Appendix: Threshold doping and tunnelling exponent of a delta-doped contact

Model. The smallest model of an antimony delta layer under aluminium on silicon has two charge sheets and one parabolic band. The metal fills x < 0. The semiconductor, of permittivity ε, holds Nₛ ionised donors per unit area at x = d, whose countercharge lies on the metal surface. Other charge, quantum confinement and the image force are omitted. The band edge U(x) is measured from the Fermi level, U(0) = φ is a fixed barrier energy, and q is the elementary charge. Electrons move along x with the same mass m on both sides.

Threshold. Poisson's equation, U″ = (q²Nₛ/ε)δ(x − d), with zero field beyond the sheet gives

U(x) = φ − (q²Nₛ/ε) min(x, d).  (1)

The smallest density that brings the band edge down to the Fermi level is therefore

N* = εφ/(q²d).  (2)

At Nₛ = N* the barrier is the triangle U = φ(1 − x/d). With κ = √(2mφ)/ħ, the Fermi-level WKB transmission is exp(−G), where

G = 2κ ∫₀ᵈ √(1 − x/d) dx = 4d√(2mφ)/(3ħ).  (3)

Wave solution. Let an electron arrive from the metal with wave number k and leave as exp[ip(x − d)]. As its energy falls to the Fermi level, p → 0, and inside the barrier ψ″ = κ²(1 − x/d)ψ with ψ(d) = 1 and ψ′(d) = 0. The solution is

ψ = Γ(2/3)(ζ/2)^(1/3) I(−1/3, ζ),  ζ = (G/2)(1 − x/d)^(3/2),

where Γ is the gamma function and I(ν, ζ) the modified Bessel function of order ν. Continuity of ψ and ψ′ at x = 0 gives the incident amplitude A = [ψ(0) + ψ′(0)/(ik)]/2. To first order in p, the transmission T = p/(k|A|²) is

T = 16π(G/4)^(1/3) kpR exp(−G)/[Γ(2/3)²(k² + κ²)],  (4)

R = (k² + κ²) exp(G)/{πG[k²I(−1/3, G/2)² + κ²I(2/3, G/2)²]}.

Since I(ν, ζ) approaches exp(ζ)/√(2πζ) at large ζ, R → 1 for large G. The wave solution thus has the exponent (3), with a prefactor that vanishes at the band edge together with the outgoing velocity.

Numbers. Take ε = 11.7ε₀ for silicon (compiled value, Ioffe Institute). Assume φ = 0.6 eV, m = 0.3 electron masses and k = 10 nm⁻¹. The model then gives:

d (nm) | N* (cm⁻²) | G | exp(−G) | R
1 | 3.88 × 10¹³ | 2.90 | 0.0551 | 0.815
2 | 1.94 × 10¹³ | 5.80 | 0.00304 | 0.941
4 | 9.70 × 10¹² | 11.6 | 9.24 × 10⁻⁶ | 0.976

Halving the depth halves the exponent and doubles the required doping.

General profile. For a donor density n(x) ≥ 0 with total Nₛ and mean depth d, superposing solutions (1) gives

U(x) = φ − (q²/ε) ∫₀^∞ min(x, s) n(s) ds.

Hence U(∞) = φ − q²Nₛd/ε, and the threshold (2) holds for any such profile. At threshold,

U(x) = (q²/ε) ∫₀^∞ max(s − x, 0) n(s) ds.

Because max(s − x, 0) is at least s − x and at least zero, U(x) ≥ φ max(1 − x/d, 0). The single sheet therefore has the smallest WKB exponent among threshold profiles of equal Nₛ. Spreading the same donors uniformly over 0 < x < 2d, for example, gives U = φ[1 − x/(2d)]² in that layer and the exponent 2κd = 3G/2.

The triangular barrier of the single sheet lies below the barrier of the uniform layer throughout 0 < x < 2d, although both leave the metal with the same height and slope. Both curves show the band edge U(x) at threshold for φ = 0.6 eV, mean depth d = 2 nm and Nₛ = N* = 1.94 × 10¹³ cm⁻². The uniform layer brings the band edge down to the Fermi level only at x = 2d, and its thicker barrier raises the WKB exponent from 5.80 to 8.69.

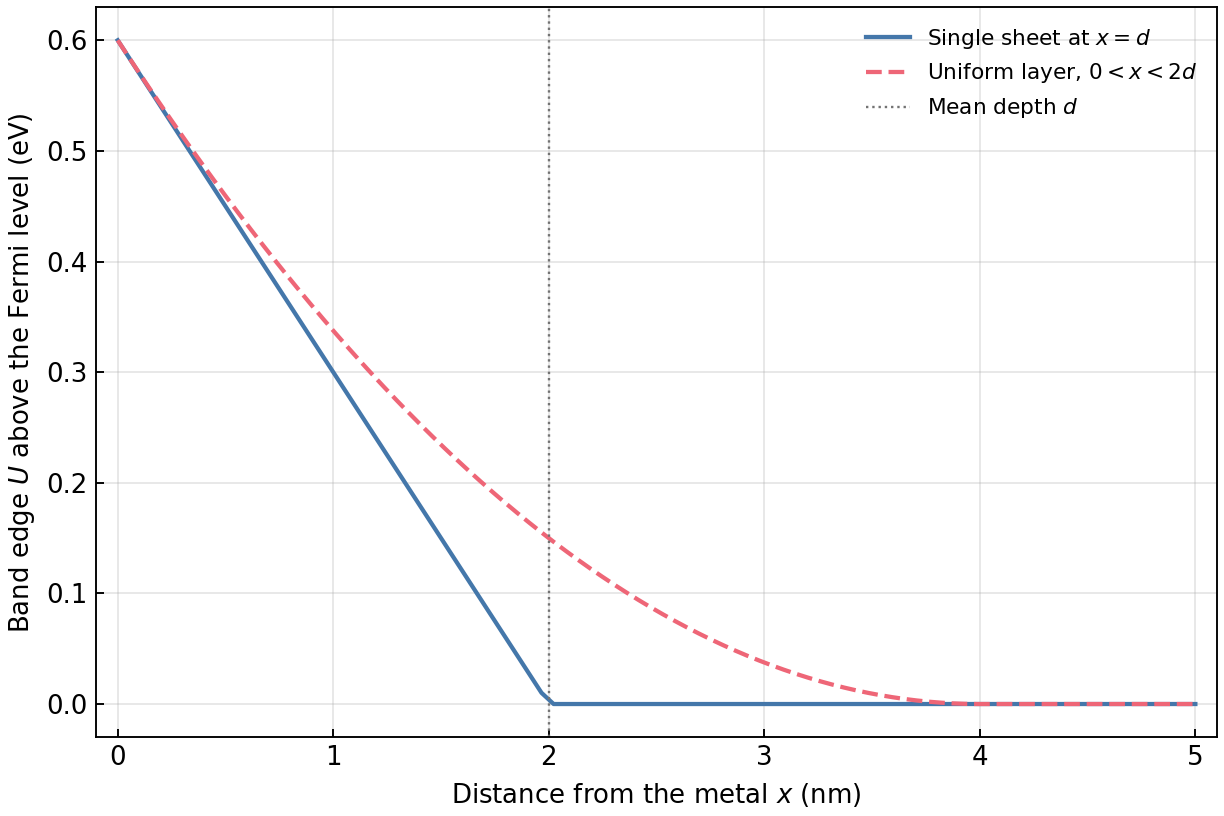

